# Where does a pair-amplitude iteration stop converging?

**Problem class.** An iteration is shown at a few coupling strengths. Estimate the strength at which convergence is lost, although no calculation was run there.

In local MP2, electron pairs are excited out of localized orbitals $i,j$. The pairs influence each other through the off-diagonal Fock elements $f_{ij}$, which let a hole hop between orbitals. A simple solver divides the residual $r$ of the amplitude equation by an energy denominator $\Delta$ (the "bracket") and subtracts the result from the amplitude $t$.

The data come from a model with four equivalent orbitals. All pairs have the same amplitude and share the same virtual space ($S=1$), and the virtual energies $\varepsilon_a+\varepsilon_b$ add up to zero. The diagonal element $f_{ii}=-0.644$ hartree and the coupling in panel (a) are those of methane's C–H bond orbitals (RHF/cc-pVDZ). The stronger couplings are hypothetical, with $f_{ii}$ held fixed.

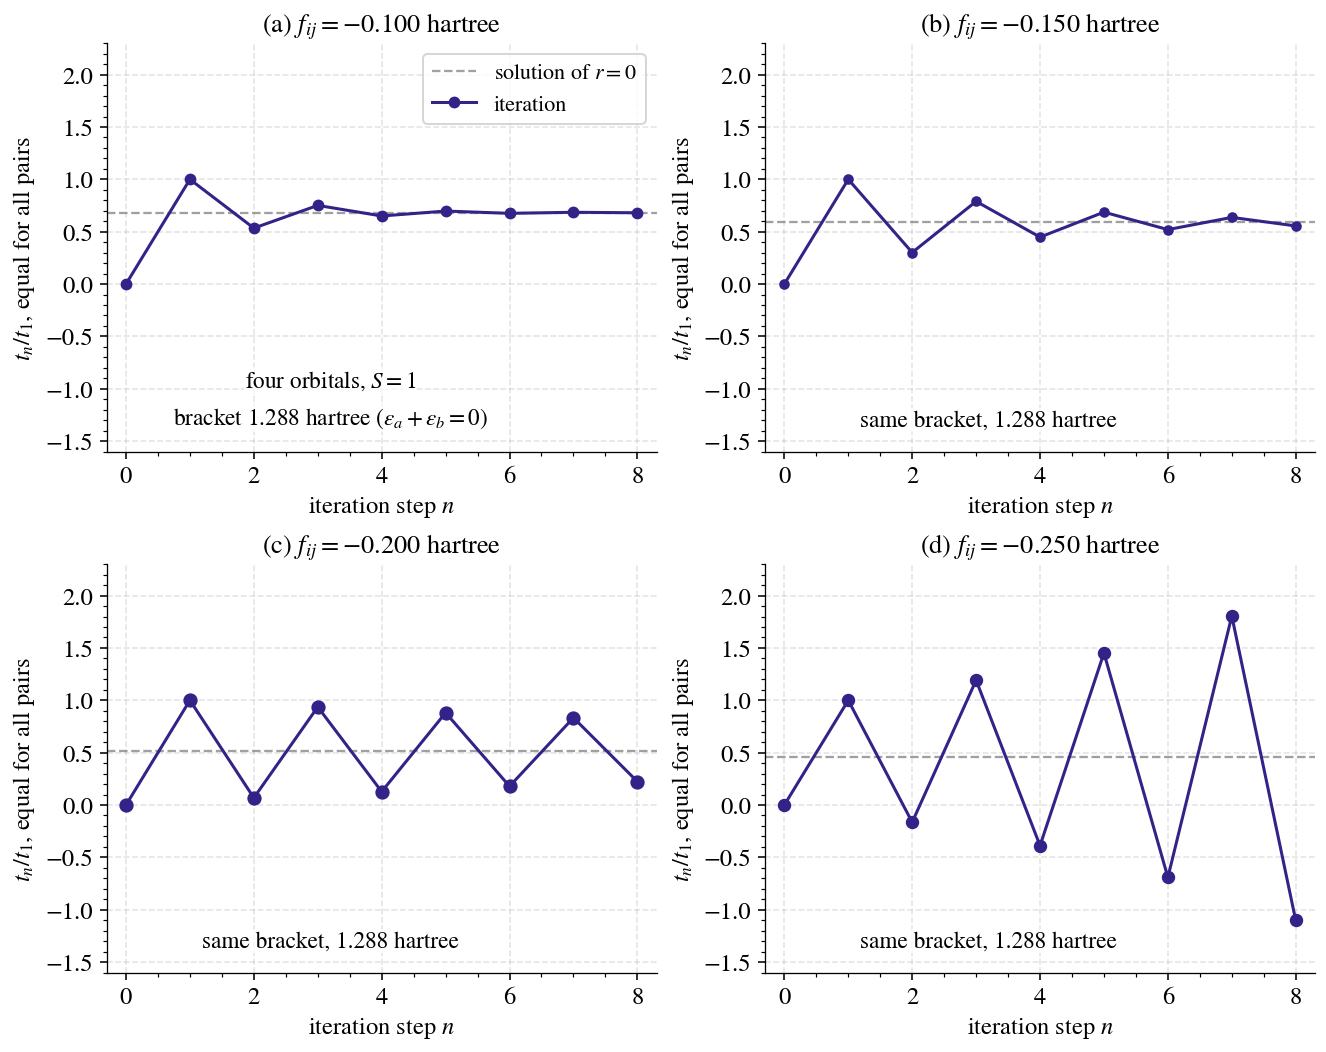

**Task.** Estimate the critical coupling $|f|_c$ beyond which the iteration diverges. Then find out which orbital level is responsible.

## Step 1: Find the marker that decides

The residual is linear in $t$, so each step has the form

$$t_{n+1}=t_1-\rho\,t_n ,$$

where $\rho$ is proportional to $|f_{ij}|$. The solution $t_*$ satisfies the same relation with $t_{n+1}=t_n=t_*$. Subtracting gives

$$t_{n+1}-t_*=-\rho\,(t_n-t_*).$$

The deviation from the dashed line changes sign at every step and is multiplied by $\rho$ in size. Convergence is lost at $\rho=1$.

Setting $n=1$ in the first relation gives $t_2/t_1=1-\rho$. The marker at $n=2$ therefore already decides the outcome: above zero the iteration converges, below zero it diverges. Follow this marker from panel to panel and find the two neighbouring panels between which it changes sign. Their titles enclose $|f|_c$.

## Step 2: Narrow the interval

Since $\rho$ is proportional to $|f_{ij}|$ and must equal 1 at the threshold,

$$|f|_c=\frac{|f_{ij}|}{\rho}.$$

One panel is enough for an estimate. In (b) the marker at $n=2$ lies at about 0.30, so $\rho\approx0.70$ and

$$|f|_c\approx\frac{0.150}{0.70}=0.214\ \text{hartree}.$$

A reading error of 0.02 in the height moves this result by about 0.006 hartree.

## Step 3: Check with the late steps

Panel (d) offers a second route that uses the growth over many steps. The peaks at $n=1$ and $n=7$ lie at about 1.00 and 1.80, and the dashed line at about 0.46. Six steps separate the peaks, so

$$\rho^6\approx\frac{1.80-0.46}{1.00-0.46}=\frac{1.34}{0.54}\approx2.48,\qquad \rho\approx1.16 .$$

This gives $|f|_c\approx0.250/1.16=0.216$ hartree. The marker at $n=2$ in the same panel should lie as far below zero as $\rho$ lies above one; compare it with the axis.

**Estimate:** $|f|_c\approx0.215$ hartree, about twice the coupling in panel (a).

## Step 4: Identify the level

Compare the threshold with the printed denominator:

$$\frac{\Delta}{|f|_c}\approx\frac{1.288}{0.215}\approx6.0 .$$

This is a count of hopping routes. Each of the two holes can hop to three other orbitals, which makes six, and hence $\rho=6|f_{ij}|/\Delta$.

The orbital energies tell the same story. Equal amplitudes for all pairs mean that both electrons leave the in-phase combination of the four orbitals. For negative $f_{ij}$ this is the deepest valence level, at $f_{ii}+3f_{ij}$. With $\varepsilon_a+\varepsilon_b=0$, the excitation costs

$$-2(f_{ii}+3f_{ij})=\Delta+6|f_{ij}| .$$

The solver divides by $\Delta$ alone, so its correction is too large by the factor $1+\rho$. At the threshold this factor is 2: every step overshoots the solution by exactly the distance it started from, and the amplitude would alternate between 0 and $t_1$ for ever.

The divergence therefore does not signal a vanishing excitation energy. The other three valence levels lie at $f_{ii}-f_{ij}$, which at the threshold is about $-0.644+0.215=-0.429$ hartree, still well below zero. The equation remains well behaved, and the solver fails on the *most* strongly bound electrons, whose excitation energy it underestimates by half.

## Step 5: Use the result

If the correction is too large, take only half of it. The deviation is then multiplied at each step by

$$1-\tfrac12(1+\rho)=\tfrac12(1-\rho).$$

For panel (d), with $\rho\approx1.16$, this factor is about $-0.08$. The worst case on the sheet would then converge faster than panel (a) does with full steps, where the marker at $n=2$ gives a factor of about $-0.47$.